Matthiessen's rule under a ZrO₂ gate: Coulomb plus constant-rate scattering

PROBLEM

The electron channel of a ZrO₂/Si transistor is modelled as a sheet of zero thickness in the plane where a silicon half-space meets an oxide half-space. The electrons occupy one two-dimensional subband with the isotropic dispersion E = ħ²K²/(2m), where K is the wave number, m is the effective mass and E is measured from the subband edge. Two mechanisms scatter them. Fixed charges in the interface plane give a momentum relaxation time τ₁ proportional to the energy, and all remaining scattering is represented by a constant time τ₂:

τ₁ = t₀x/b,   τ₂ = t₀,   x = E/(kT).   (1)

Here k is Boltzmann's constant and T is the temperature. The pure number b > 0 is the ratio of the Coulomb rate to the constant rate at E = kT. The electron charge is −e, with e > 0, and the formulas are in SI units.

The data are:

• Temperature: T = 300 K.
• Strength of the charge scattering: b = 5.
• Electron sheet density: n = 10¹¹ cm⁻².
• Relative permittivity of silicon: ε_Si = 11.7 (compiled static value, Ioffe Institute).
• Relative permittivity of the oxide: ε_ox = 25 (assumed).
• Effective mass: m = 0.2 times the free-electron mass (assumed).
• Combined spin and valley degeneracy: g = 4 (assumed).
• Constant relaxation time: t₀ = 100 fs (assumed).

The mobilities and charge densities below rest on the assumed parameters and are those of the model stack. The premises are:

1. Transport obeys the semiclassical Boltzmann equation, taken to first order in a uniform field along the channel.
2. The electrons are nondegenerate, with the equilibrium occupation f₀ = C exp(−x), where C is a constant.
3. Both mechanisms are elastic, conserve spin and valley, and have probabilities that depend on the energy and on the magnitude of the scattering angle. They are independent, so their probabilities add.
4. The fixed charges have magnitude e and lie at uncorrelated positions with sheet density N. Their potential is not screened by the electrons and is treated in the first Born approximation.

The tasks are:

(a) Express the mobility as an energy average of the relaxation time.
(b) Derive the form of τ₁ in (1), and find the density N that corresponds to the given b.
(c) Find the mobility in closed form and evaluate it.
(d) Find the mobility predicted by Matthiessen's rule and its relative error.
(e) Prove the sign of the error, bound it, and find its largest value as b varies.
(f) Find the error in N when N is extracted by subtracting inverse mobilities. Then find N for a second device, equal to the first apart from an anneal that changes N, whose mobility reading is given as 350 cm²/(V s).

SOLUTION

(a) The mobility as an energy average

Let ξ be the electric field, v = ħK/m the electron speed, and φ the angle between the wave vector and the field. Write the occupation as f₀ + f₁, and try a correction f₁ equal to a function of energy times cos φ.

An elastic collision turns φ into φ + θ and leaves the energy unchanged. The collision term therefore contains the difference

cos(φ + θ) − cos φ = −(1 − cos θ) cos φ − sin θ sin φ.

The scattering probability is even in θ, so the sine term integrates to zero. The collision term becomes −f₁/τ, with

1/τ = ∫ W (1 − cos θ) d²K′/(2π)²,   (2)

where W d²K′/(2π)² is the rate of scattering into the element d²K′ of final wave vectors. Equation (2) is linear in W, and the two probabilities add by premise 3. The rates thus add at each energy:

1/τ(E) = 1/τ₁(E) + 1/τ₂(E).   (3)

The force on an electron is −eξ. To first order in the field the Boltzmann equation reads

−eξv cos φ (df₀/dE) = −f₁/τ.

Premise 2 gives df₀/dE = −f₀/(kT), so

f₁ = −[eξvτ cos φ/(kT)] f₀,

which has the form that was tried. The drift velocity along the field is

v_d = ∫ v cos φ f₁ d²K / ∫ f₀ d²K.

For the parabolic subband d²K = (m/ħ²) dE dφ, and the constant factor cancels between numerator and denominator. The angular mean of cos²φ is 1/2, and v²/2 = E/m = xkT/m. Since the integral of exp(−x) from 0 to ∞ is 1, the mobility μ = −v_d/ξ is

μ = (e/m)⟨τ⟩,   ⟨τ⟩ = ∫₀^∞ τ(x) x exp(−x) dx.   (4)

Angle brackets from here on denote an average with the weight x exp(−x). The factor exp(−x) comes from the occupation and the factor x from the square of the speed. The integral of xᵖ exp(−x) from 0 to ∞ is p!, which gives the four averages needed below:

⟨1/x⟩ = 1,   ⟨1⟩ = 1,   ⟨x⟩ = 2,   ⟨x²⟩ = 6.   (5)

The constant C has dropped out of (4), so under these premises the mobility does not depend on n. The value of C follows from n = g ∫ f₀ d²K/(2π)², which gives

C = n/N_sub,   N_sub = gmkT/(2πħ²).

With kT = 25.9 meV, the effective density of states is N_sub = 4.32 × 10¹² cm⁻². The occupation is largest at the subband edge, where it equals C = 0.023. This is much less than 1, as premise 2 requires.

(b) The Coulomb rate and the density of fixed charge

A point charge in the plane between two dielectric half-spaces produces the same potential as in a uniform medium with the mean permittivity

ε = ε₀(ε_Si + ε_ox)/2.

At an in-plane distance r the potential energy of an electron has the magnitude A/(4πr), where A = e²/ε. The two-dimensional Fourier transform of 1/r is 2π/q, so the transform of this potential energy has the magnitude

V(q) = A/(2q).

The squared amplitudes of charges at uncorrelated positions add, and Fermi's golden rule gives

W = (2π/ħ) N V(q)² δ(E′ − E).

The sign of a charge disappears on squaring, so N counts positive and negative charges alike. For an elastic collision the transferred wave number q obeys

q² = 2K²(1 − cos θ).

Insert W in (2) and use d²K′ = (m/ħ²) dE′ dθ. The delta function removes the energy integral and leaves

1/τ₁ = [Nm/(2πħ³)] ∫ V(q)² (1 − cos θ) dθ,

with θ running from 0 to 2π. The factor 1 − cos θ cancels against the same factor in q², and the integrand is the constant A²/(8K²). Hence

1/τ₁ = NmA²/(8ħ³K²) = NA²/(16ħE).   (6)

The time τ₁ is proportional to E, as (1) states. Comparing (6) with 1/τ₁ = b/(t₀x) identifies b:

b = NA²t₀/(16ħkT),   or   N = 16ħkTb/(A²t₀).   (7)

At fixed temperature, permittivities and t₀, the parameter b is proportional to the density of fixed charge.

The mean relative permittivity is ε/ε₀ = 18.35, which gives A = 1.58 × 10⁻²⁸ J·m. The other quantities in (7) are ħ = 1.05 × 10⁻³⁴ J·s, kT = 4.14 × 10⁻²¹ J and t₀ = 1.00 × 10⁻¹³ s. The units combine as (J·s)(J)/[(J·m)²·s] = m⁻², and

N = 1.40 × 10¹⁶ m⁻² = 1.40 × 10¹² cm⁻².

By (1) the two rates are equal at x = b, that is, at E = 129 meV. Below this energy the Coulomb rate is the larger one. The share of the weight in (4) that lies below it is

∫₀ᵇ x exp(−x) dx = 1 − (1 + b) exp(−b) = 0.960.

Charge scattering is therefore the stronger mechanism for 96 % of the weight that enters the mobility.

(c) The mobility in closed form

Equations (1) and (3) give the combined relaxation time

1/τ = (1/t₀)(b/x + 1),   so   τ = t₀x/(x + b).   (8)

It rises linearly from zero at the subband edge and approaches t₀ at high energy. Substitution in (4) gives

μ = (et₀/m) F(b),   F(b) = ⟨x/(x + b)⟩ = ∫₀^∞ [x²/(x + b)] exp(−x) dx.   (9)

Polynomial division splits the fraction into three terms:

x²/(x + b) = x − b + b²/(x + b).

Multiplied by exp(−x) and integrated, the first two terms give 1 and −b. In the third term put u = x + b:

G(b) = ∫₀^∞ exp(−x)/(x + b) dx = exp(b) E₁(b),

where the exponential integral E₁(b) is defined as the integral of exp(−u)/u over u from b to ∞. The mobility is therefore

μ = (et₀/m) [1 − b + b² exp(b) E₁(b)].   (10)

The prefactor is the mobility with the constant rate acting alone. Call it μ₂:

μ₂ = et₀/m = (1.60 × 10⁻¹⁹ C)(1.00 × 10⁻¹³ s)/(1.82 × 10⁻³¹ kg) = 0.0879 m²/(V s).

The units agree because 1 C·s/kg = 1 m²/(V s). In centimetre units μ₂ = 879.4 cm²/(V s).

For b = 5 the bracket is built up as follows:

E₁(b) = 0.00114830,
exp(b) = 148.413,
G(b) = 0.170422,
b²G(b) = 4.26055,
F(b) = 4.26055 − 4 = 0.26055.

The last step subtracts two numbers of similar size. A relative error in G appears in F multiplied by b²G/F = 16.4, which is the reason for carrying six figures in G. The result is

μ = 879.4 cm²/(V s) × 0.2606 = 229.1 cm²/(V s).

The fixed charge lowers the mobility of the model channel to 26.1 % of its value without charge.

(d) Matthiessen's rule and its error

Matthiessen's rule averages each mechanism separately and then adds the inverse mobilities:

1/μ_M = 1/μ₁ + 1/μ₂.

With the Coulomb mechanism acting alone, (4) and (5) give

μ₁ = (et₀/m)⟨x⟩/b = 2μ₂/b = 351.8 cm²/(V s).

Then 1/μ_M = (1 + b/2)/μ₂, or

μ_M = (et₀/m) F_M(b),   F_M(b) = 1/(1 + b/2) = 2/(b + 2).   (11)

For the given b this is

μ_M = 879.4 cm²/(V s) × 0.2857 = 251.3 cm²/(V s).

Define the relative error of the rule as η = (μ_M − μ)/μ, so that a positive η means an overestimate. Dividing (11) by (10) gives the error in closed form:

η = 1/{(1 + b/2)[1 − b + b² exp(b) E₁(b)]} − 1.   (12)

The prefactor et₀/m has cancelled. Once b is given, the error is independent of the assumed mass, time and permittivity. At b = 5,

μ_M − μ = 22.1 cm²/(V s),   η = 9.66 %.

Both μ₁ and μ₂ were computed from the same average (4) as μ. The discrepancy therefore comes from the order of the operations: (10) adds the rates at each energy and then averages, whereas (11) averages first and then adds.

(e) Sign, bounds and maximum of the error

Setting x = 2 in (8) gives τ = 2t₀/(b + 2), which is t₀F_M. For this pair of mechanisms, Matthiessen's rule amounts to giving every electron the relaxation time that belongs to the weighted mean energy ⟨x⟩kT = 2kT.

To see what this replacement omits, write the function x/(x + b) as its tangent at x = 2 plus a remainder:

x/(x + b) = 2/(b + 2) + b(x − 2)/(b + 2)² − b(x − 2)²/[(b + 2)²(x + b)].

This is an algebraic identity, as multiplication by (b + 2)²(x + b) confirms. Now average both sides. The left side gives F and the first term on the right gives F_M. The second term gives zero because ⟨x⟩ = 2. What remains is

F_M − F = [b/(b + 2)²] ⟨(x − 2)²/(x + b)⟩.   (13)

The quantity being averaged is positive except at the single point x = 2. Hence F < F_M, and the rule overestimates the mobility for every b > 0. The curve τ(x) lies below its tangent, so the electrons above 2kT gain less relaxation time, in the weighted sum, than those below 2kT lose. Numerical integration of the right side of (13) at b = 5 gives 0.02516, equal to the difference between F_M and F found above.

Lower bounds on F follow from the Cauchy–Schwarz inequality. For positive functions P(x) and Q(x) it states

⟨P⟩⟨Q⟩ ≥ ⟨√(PQ)⟩²,

and the inequality is strict when P/Q is not constant. Take P = x/(x + b), so that ⟨P⟩ = F, and make two choices for Q.

With Q = (x + b)/x, the product PQ is 1 and (5) gives ⟨Q⟩ = 1 + b. Therefore

F > 1/(1 + b).   (14)

With Q = x(x + b), the square root of PQ is x and (5) gives ⟨Q⟩ = 6 + 2b. Therefore F(6 + 2b) > 4, or

F > 2/(b + 3).   (15)

Inserting (14) and (15) in turn in η = F_M/F − 1 gives

0 < η < b/(b + 2)   and   0 < η < 1/(b + 2).   (16)

The first bound shows that the error vanishes as b → 0, where the constant rate dominates. The second shows that it vanishes as b → ∞, where the Coulomb rate dominates.

These bounds also check part (c) without a table of E₁. At b = 5, equations (15) and (13) place the mobility between 219.9 and 251.3 cm²/(V s), and (16) limits the error to 14.3 %. The values μ = 229.1 cm²/(V s) and η = 9.66 % satisfy both conditions.

Equations (10) to (12) give the following values for other strengths of charge scattering. The last column is the ratio of apparent to true charge density, derived in part (f).

b | F | F_M | η in % | N_app/N
0.1 | 0.9201 | 0.9524 | 3.5 | 1.736
0.5 | 0.7307 | 0.8000 | 9.5 | 1.474
1 | 0.5963 | 0.6667 | 11.8 | 1.354
2 | 0.4453 | 0.5000 | 12.3 | 1.246
5 | 0.2606 | 0.2857 | 9.7 | 1.135
10 | 0.1563 | 0.1667 | 6.6 | 1.079
20 | 0.0874 | 0.0909 | 4.0 | 1.044

A numerical search of (12) between b = 0.1 and b = 20 finds the maximum

η_max = 12.4 %   at   b = 1.64.

Below this interval the first bound in (16) keeps η under 4.76 %, and above it the second keeps η under 4.55 %. Both limits are smaller than η_max, so η_max is the largest error of the rule for any b in this model. The given device, with b = 5, lies on the strong-scattering side of the maximum.

The relative error η of Matthiessen's rule, which depends on b alone, is plotted from (12) on a logarithmic b axis, together with the smaller of the two upper bounds in (16). The error is positive throughout, peaks at 12.4 % near b = 1.64, where the two rates are comparable, and falls toward zero on either side as one mechanism takes over. The bounds cross at b = 1 and stay above the exact curve everywhere.

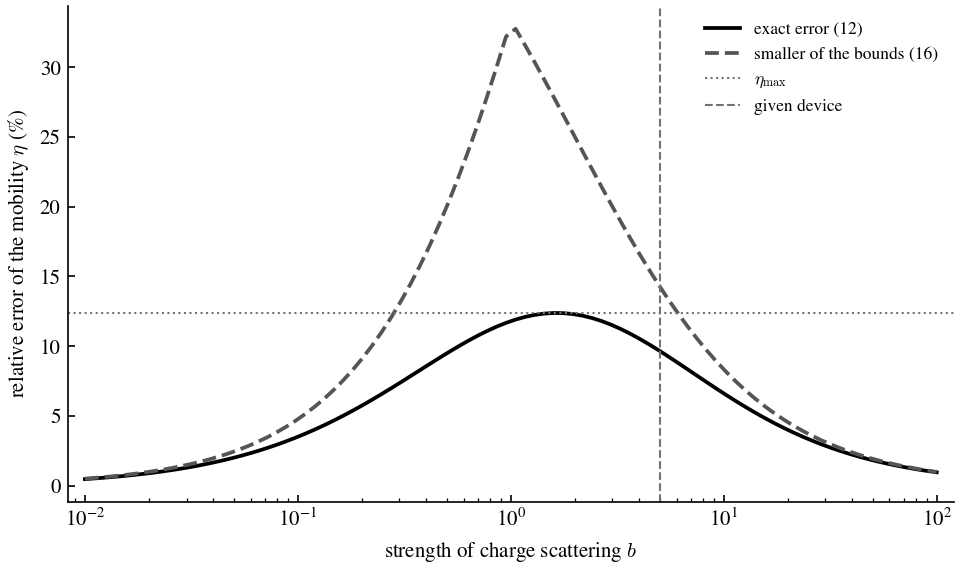

(f) Extracting the charge density from a mobility

Suppose that the mobility μ of the device is known, together with the mobility μ₂ of a reference device that has the same t₀ and m but no fixed charge. Applying Matthiessen's rule in reverse defines an apparent Coulomb-limited mobility:

1/μ₁,app = 1/μ − 1/μ₂.

Converting it with the Coulomb formula of part (d), μ₁ = 2μ₂/b, gives an apparent scattering strength:

b_app = 2μ₂/μ₁,app = 2(1/F − 1).   (17)

Equation (11) can be written as b = 2(1/F_M − 1). Subtracting this from (17) and using 2/F_M = b + 2 gives

b_app − b = (2/F_M)(F_M/F − 1) = (b + 2)η.

By (7) the density is proportional to b, so the apparent density N_app has the relative error

(N_app − N)/N = (1 + 2/b)η.   (18)

The factor 1 + 2/b exceeds 1. The relative error in the extracted charge is therefore larger than the relative error η in the predicted mobility.

For the given device,

μ₁,app = 309.9 cm²/(V s), against μ₁ = 351.8 cm²/(V s),
b_app = 5.676, against b = 5,
N_app = 1.59 × 10¹² cm⁻², against N = 1.40 × 10¹² cm⁻².

The subtraction overstates the fixed charge by 13.5 %.

The error in N does not vanish for weak charge scattering, although η does. From (10) and (17),

N_app/N = b_app/b = 2(1 − bG)/F.

Splitting the integral for G at x = 1 shows that 0 < G < ln(1 + 1/b) + 1, so bG tends to zero as b → 0. In the same limit F tends to 1, and N_app/N tends to 2. The origin of this factor is visible in (5). To first order in b, the combined time (8) is t₀(1 − b/x), whose average contains ⟨1/x⟩ = 1, whereas the rule uses 1/⟨x⟩ = 1/2 in its place.

The bias is removed by solving F(b) = μ/μ₂ for b. The integrand in (9) decreases with b at every x > 0, and (13) and (14) show that F runs from 1 at b → 0 to 0 at b → ∞. Each ratio μ/μ₂ between 0 and 1 thus belongs to one value of b. Inserting the bounds from (13) and (15) in (17) gives b < b_app < b + 1, so the root is bracketed:

b_app − 1 < b < b_app.   (19)

Newton's method needs the derivative of F. The definition of E₁ gives dG/db = G − 1/b, and with F = 1 − b + b²G this leads to

F′(b) = −1 − b + b(b + 2)G(b).

Each Newton step then makes the replacement

b → b − [F(b) − μ/μ₂]/F′(b).   (20)

For the annealed device the mobility ratio is

μ/μ₂ = [350 cm²/(V s)]/[879.4 cm²/(V s)] = 0.3980.

Equation (17) gives b_app = 3.025, so by (19) the root lies between 2.025 and 3.025. Starting from b_app, three steps of (20) give 2.4232, 2.4878 and 2.4888. The root is b = 2.489, and (7) converts it to

N = 6.97 × 10¹¹ cm⁻².

Subtraction of inverse mobilities would give N_app = 8.47 × 10¹¹ cm⁻² for the same reading, which is too high by 21.6 %. This relative bias is larger than the 13.5 % found before the anneal, so it does not cancel when the two devices are compared. The anneal removes 50.2 % of the fixed charge in the model stack, while Matthiessen's rule reports a reduction of 46.7 %.